# Coherent and incoherent neutron scattering: two nuclei, two spin channels

For $N$ nuclei with equivalent dynamics, with randomly oriented spins, and with spins and isotopes uncorrelated with each other and with the motion, the neutron cross-section splits into two parts:

$$\frac{d^2\sigma}{d\Omega\,dE'}=N\frac{k'}{k}\left[\frac{\sigma_{\rm coh}}{4\pi}S(\mathbf Q,\omega)+\frac{\sigma_{\rm inc}}{4\pi}S_{\rm inc}(\mathbf Q,\omega)\right],$$

$$\sigma_{\rm coh}=4\pi|\langle b\rangle|^2,\qquad \sigma_{\rm inc}=4\pi\left(\langle|b|^2\rangle-|\langle b\rangle|^2\right).$$

This page derives the split and then solves a pair of nuclei in closed form, once as hydrogen and once as deuterium.

**Conventions.** The neutron goes from $\mathbf k$, energy $E$, to $\mathbf k'$, energy $E'$. We set $\mathbf Q=\mathbf k-\mathbf k'$ and $\hbar\omega=E-E'$, so $\omega>0$ means that the sample gains energy. Scattering lengths $b$ are those of bound nuclei. The functions $S$ and $S_{\rm inc}$ are counted per nucleus and have the dimension of an inverse energy.

## 1. From the golden rule to correlation functions

The Fermi pseudopotential for nuclei at $\mathbf R_j$ is

$$V(\mathbf r)=\frac{2\pi\hbar^2}{m_n}\sum_j b_j\,\delta(\mathbf r-\mathbf R_j).$$

In a box of volume $\mathcal V$, its matrix element between plane waves is

$$\langle\mathbf k'f|V|\mathbf k\,i\rangle=\frac{2\pi\hbar^2}{m_n\mathcal V}\langle f|\sum_j b_j e^{i\mathbf Q\cdot\mathbf R_j}|i\rangle .$$

The number of final neutron states per $d\Omega\,dE'$ is $\mathcal V m_n k'/(8\pi^3\hbar^2)$, and the incident flux is $\hbar k/(m_n\mathcal V)$. The golden-rule rate divided by the flux has the prefactor $k'/k$:

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\sum_{i,f}p_i\left|\langle f|\sum_j b_j e^{i\mathbf Q\cdot\mathbf R_j}|i\rangle\right|^2\delta(E_i-E_f+\hbar\omega).$$

Let the spin states be degenerate, so that $E_i$ and $E_f$ are energies of motion. Writing the delta function as a time integral and summing over all $f$ gives

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\int\frac{dt}{2\pi\hbar}\,e^{-i\omega t}\sum_{jj'}\langle b_{j'}^\dagger b_j\rangle\,I_{j'j}(t),\qquad I_{j'j}(t)=\langle e^{-i\mathbf Q\cdot\mathbf R_{j'}(0)}e^{i\mathbf Q\cdot\mathbf R_j(t)}\rangle .$$

The average factorises because the scattering lengths are uncorrelated with the motion. If they are also uncorrelated with each other,

$$\langle b_{j'}^\dagger b_j\rangle=|\langle b\rangle|^2+\delta_{jj'}\left(\langle|b|^2\rangle-|\langle b\rangle|^2\right).$$

The first term multiplies every pair, including $j=j'$. The second multiplies the self terms. With

$$S=\frac1N\int\frac{dt}{2\pi\hbar}e^{-i\omega t}\sum_{jj'}I_{j'j}(t),\qquad S_{\rm inc}=\frac1N\int\frac{dt}{2\pi\hbar}e^{-i\omega t}\sum_{j}I_{jj}(t),$$

the stated cross-section follows. In real space, $S$ is the Fourier transform of the pair correlation function

$$G(\mathbf r,t)=\frac1N\sum_{jj'}\int d^3r'\,\langle\delta(\mathbf r'-\mathbf R_{j'}(0))\,\delta(\mathbf r'+\mathbf r-\mathbf R_j(t))\rangle,$$

taken with $e^{i(\mathbf Q\cdot\mathbf r-\omega t)}/(2\pi\hbar)$. Keeping the terms $j=j'$ gives the self correlation function and $S_{\rm inc}$.

## 2. From two spin channels to two cross-sections

A neutron and a nucleus of spin $I$ combine to $J=I+\tfrac12$ or $J=I-\tfrac12$, with real scattering lengths $b_+$ and $b_-$. Both channels are contained in one operator,

$$\hat b=\bar b+B\,\boldsymbol\sigma\cdot\mathbf I,$$

where $\boldsymbol\sigma$ holds the Pauli matrices of the neutron and $\mathbf I$ is in units of $\hbar$. The eigenvalues of $\boldsymbol\sigma\cdot\mathbf I$ are $I$ in the upper channel and $-(I+1)$ in the lower one. Matching them to $b_\pm$ gives

$$\bar b=\frac{(I+1)b_++I\,b_-}{2I+1},\qquad B=\frac{b_+-b_-}{2I+1}.$$

Take unpolarised neutrons and nuclei whose spin states are all equally likely and independent. The average of $\boldsymbol\sigma\cdot\mathbf I$ vanishes and that of its square is $I(I+1)$.

For two different nuclei, both operators contain the same neutron spin, so their independence needs a check. Averaging over either nuclear spin removes its $\boldsymbol\sigma\cdot\mathbf I$ term, and $\langle\hat b_1\hat b_2\rangle=\bar b^2$ remains. Therefore

$$\sigma_{\rm coh}=4\pi\bar b^2,\qquad \sigma_{\rm inc}=4\pi v,\qquad v=\frac{I(I+1)}{(2I+1)^2}(b_+-b_-)^2 .$$

| | $I$ | $\bar b$ | $v$ |
|---|---|---|---|
| hydrogen | $1/2$ | $(3b_++b_-)/4$ | $3(b_+-b_-)^2/16$ |
| deuterium | $1$ | $(2b_++b_-)/3$ | $2(b_+-b_-)^2/9$ |

Opposite signs of $b_+$ and $b_-$ reduce $|\bar b|$ and increase $v$.

## 3. The smallest model with interference

One nucleus has no pair term, so two are needed. Place two equal nuclei of mass $M$ in a rigid host. They sit on distinguishable sites at $x=0$ and $x=d$ and move along $x$, with displacements $u_1,u_2$:

$$H=\frac{p_1^2+p_2^2}{2M}+\frac K2(u_1^2+u_2^2)+\frac{K_c}{2}(u_1-u_2)^2 .$$

The coordinates $u_\pm=(u_1\pm u_2)/\sqrt2$ separate the motion into an in-phase mode $(+)$ and an out-of-phase mode $(-)$:

$$M\omega_+^2=K,\qquad M\omega_-^2=K+2K_c .$$

The vibrations start in their ground state, while the nuclear spins are random. The host does not scatter in this model, and $\mathbf Q$ points along $x$.

### Amplitudes

Define the dimensionless strengths

$$g_\pm=\frac{\hbar Q^2}{4M\omega_\pm}.$$

For one oscillator, $\langle n|e^{iQu_\pm/\sqrt2}|0\rangle=e^{-g_\pm/2}(i\sqrt{g_\pm})^n/\sqrt{n!}$. The sites are $u_1=(u_++u_-)/\sqrt2$ and $u_2=(u_+-u_-)/\sqrt2$. For a final state $(n_+,n_-)$, the amplitude of site 2 is therefore that of site 1 times $(-1)^{n_-}e^{iQd}$. The squared amplitude of either site is

$$P(n_+,n_-)=e^{-g_+-g_-}\frac{g_+^{n_+}g_-^{n_-}}{n_+!\,n_-!}.$$

### Direct cross-section

The spin average of the total squared amplitude, without splitting it beforehand, is

$$P\left\langle\left|\hat b_1+(-1)^{n_-}e^{iQd}\hat b_2\right|^2\right\rangle=2P\,C_{n_-},$$

$$C_{n_-}=\bar b^2\left[1+(-1)^{n_-}\cos Qd\right]+v .$$

Each final state gives a line at $\hbar\omega=n_+\hbar\omega_++n_-\hbar\omega_-$, whose strength, integrated over energy at constant $Q$, is $2(k'/k)P\,C_{n_-}$.

## 4. Comparison with the general statement

Now start from the correlation functions. For harmonic motion in the ground state,

$$I_{11}(t)=I_{22}(t)=\exp\left[g_+(e^{i\omega_+t}-1)+g_-(e^{i\omega_-t}-1)\right],$$

$$I_{12}(t)=e^{iQd}\exp\left[g_+(e^{i\omega_+t}-1)-g_-(e^{i\omega_-t}+1)\right],$$

and $I_{21}$ has $e^{-iQd}$ in place of $e^{iQd}$. Expanding the exponentials in powers of $e^{i\omega_\pm t}$ and integrating over time gives

$$S_{\rm inc}=\sum_{n_+,n_-}P\,\delta(\hbar\omega-n_+\hbar\omega_+-n_-\hbar\omega_-),$$

$$S=\sum_{n_+,n_-}P\left[1+(-1)^{n_-}\cos Qd\right]\delta(\hbar\omega-n_+\hbar\omega_+-n_-\hbar\omega_-).$$

Inserting these into the general formula with $N=2$ reproduces $2(k'/k)P\,C_{n_-}$ for every line. The agreement holds for all numbers of phonons in the model, without an expansion in $Q$.

Two sum rules check the functions further. The total weights are

$$\int S_{\rm inc}\,d(\hbar\omega)=1,\qquad \int S\,d(\hbar\omega)=1+e^{-2g_-}\cos Qd .$$

For the first moment of $S$, the two modes contribute $g_+\hbar\omega_+(1+e^{-2g_-}\cos Qd)$ and $g_-\hbar\omega_-(1-e^{-2g_-}\cos Qd)$. Since $g_+\hbar\omega_+=g_-\hbar\omega_-=\hbar^2Q^2/4M$, the interference cancels, and

$$\int\hbar\omega\,S\,d(\hbar\omega)=\int\hbar\omega\,S_{\rm inc}\,d(\hbar\omega)=\frac{\hbar^2Q^2}{2M}.$$

Interference redistributes the energy-weighted intensity between lines and leaves its sum unchanged.

## 5. Hydrogen versus deuterium in numbers

All scattering lengths below are assumed, round parameters of the model:

| model nucleus | $b_+$ (fm) | $b_-$ (fm) | $\bar b$ (fm) | $\sigma_{\rm coh}$ (fm²) | $\sigma_{\rm inc}$ (fm²) |
|---|---|---|---|---|---|
| hydrogen | 11 | −47 | −3.50 | 154 | 7930 |
| deuterium | 9.5 | 1 | 6.67 | 559 | 202 |

In the hydrogen model $\sigma_{\rm inc}$ exceeds $\sigma_{\rm coh}$; in the deuterium model the order is reversed.

For the motion we assume a separation $d$ of 2 Å and, for hydrogen, mode energies of 80 meV (in phase) and 110 meV (out of phase). With a mass of 1.008 amu these correspond to $K$ = 24.7 N/m and $K_c$ = 11.0 N/m. Deuterium, with a mass of 2.014 amu, keeps the same force constants. Its mode energies are lower by the factor $\sqrt{M_{\rm H}/M_{\rm D}}$: 56.6 meV and 77.8 meV.

The incident energy is 400 meV. We compare two wavevectors:

- $Qd=2\pi$, or $Q$ = 3.14 Å⁻¹, where $\cos Qd=1$. The coherent part enters the in-phase one-phonon line and cancels in the out-of-phase one.
- $Qd=3\pi$, or $Q$ = 4.71 Å⁻¹, where $\cos Qd=-1$. The roles are exchanged.

Every line used here satisfies $k-k'<Q<k+k'$, so it can be reached by choosing the scattering angle and orienting the pair along $\mathbf Q$.

| nucleus | $Qd$ | mode | $k'/k$ | $P$ | $C$ (fm²) | strength per pair (fm²/sr) |
|---|---|---|---|---|---|---|
| H | $2\pi$ | in phase | 0.894 | 0.103 | 655 | 120 |
| H | $2\pi$ | out of phase | 0.851 | 0.0746 | 631 | 80.1 |
| H | $3\pi$ | in phase | 0.894 | 0.175 | 631 | 198 |
| H | $3\pi$ | out of phase | 0.851 | 0.127 | 655 | 142 |
| D | $2\pi$ | in phase | 0.927 | 0.0774 | 105 | 15.1 |
| D | $2\pi$ | out of phase | 0.897 | 0.0563 | 16.1 | 1.62 |
| D | $3\pi$ | in phase | 0.927 | 0.143 | 16.1 | 4.26 |
| D | $3\pi$ | out of phase | 0.897 | 0.104 | 105 | 19.6 |

The strengths mix three effects: the kinematic factor $k'/k$, the vibrational probability $P$ and the spin factor $C$. To isolate the last, divide each strength by $2(k'/k)P$. At $Qd=2\pi$ the ratio of the in-phase to the out-of-phase spin factor is

$$\mathcal R=\frac{2\bar b^2+v}{v}=1+\frac{2\sigma_{\rm coh}}{\sigma_{\rm inc}} .$$

It equals 1.04 for hydrogen and 6.54 for deuterium. Conversely, a measured $\mathcal R$ gives $\sigma_{\rm coh}/\sigma_{\rm inc}=(\mathcal R-1)/2$ within this model. The deuterium pair shows the relative phase of the two nuclei more strongly because its $\mathcal R$ is further from 1.

The plot below shows the ratio $C_0/C_1$ of the in-phase to the out-of-phase spin factor against $Qd/\pi$, with the scattering lengths of the two models held fixed. For deuterium it rises to $\mathcal R$ = 6.54 at $Qd=2\pi$ and falls to $1/\mathcal R$ = 0.153 at $Qd=3\pi$, where the roles of the modes are exchanged. For hydrogen it stays close to 1 throughout.

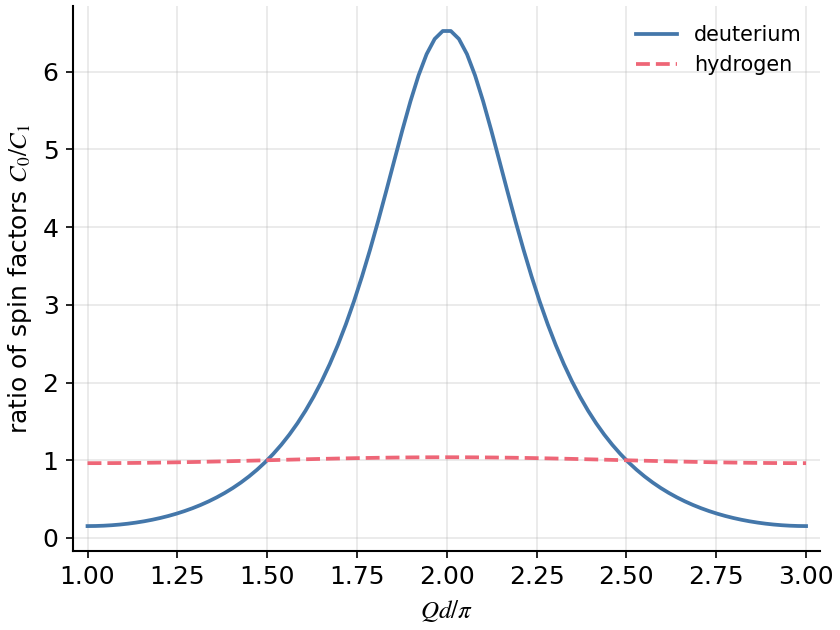

## 6. What the two cross-sections leave open

The cross-sections fix $|\bar b|$ and $|b_+-b_-|$, but neither sign. Reflecting both lengths about their mean,

$$b_\pm\to2\bar b-b_\pm,$$

leaves $\bar b$ unchanged and reverses $b_+-b_-$. For the hydrogen model, the pair $b_+$ = −18 fm and $b_-$ = 40 fm therefore gives the same $\sigma_{\rm coh}$ and $\sigma_{\rm inc}$ as the original pair. Reversing both signs in either pair gives two more solutions. Under the premises of Section 2, the cross-section cannot tell these four choices apart.

## 7. Why the spins must be uncorrelated

Keep the neutron unpolarised, but allow the two nuclear spins to be correlated. The neutron average turns $\langle(\boldsymbol\sigma\cdot\mathbf I_1)(\boldsymbol\sigma\cdot\mathbf I_2)\rangle$ into $\langle\mathbf I_1\cdot\mathbf I_2\rangle$, so

$$C_{n_-}=\bar b^2\left[1+(-1)^{n_-}\cos Qd\right]+v+(-1)^{n_-}B^2\langle\mathbf I_1\cdot\mathbf I_2\rangle\cos Qd .$$

The last term is an interference term that depends on the spread of $b$. It is absent from the two-part formula.

For two spins $\tfrac12$ the singlet has $\langle\mathbf I_1\cdot\mathbf I_2\rangle=-\tfrac34$. Since $v=\tfrac34B^2$,

$$C^{\rm singlet}_{n_-}=\bar b^2\left[1+(-1)^{n_-}\cos Qd\right]+v\left[1-(-1)^{n_-}\cos Qd\right].$$

At $Qd=2\pi$ the in-phase line now has $C=2\bar b^2$ and the out-of-phase line $C=2v$. Their ratio in the hydrogen model is 0.0194, compared with 1.04 for random spins.

An equal mixture of the three triplet states has $\langle\mathbf I_1\cdot\mathbf I_2\rangle=\tfrac14$. Weighting singlet and triplets by their numbers of states gives $\tfrac14(-\tfrac34)+\tfrac34(\tfrac14)=0$, which restores the split.

Isotopes carry a second condition. In a mixed H–D pair, the masses that accompany the different scattering lengths also change the modes. The average over $b$ then no longer separates from the average over the motion, and the cross-section must be calculated for each occupation of the sites before averaging.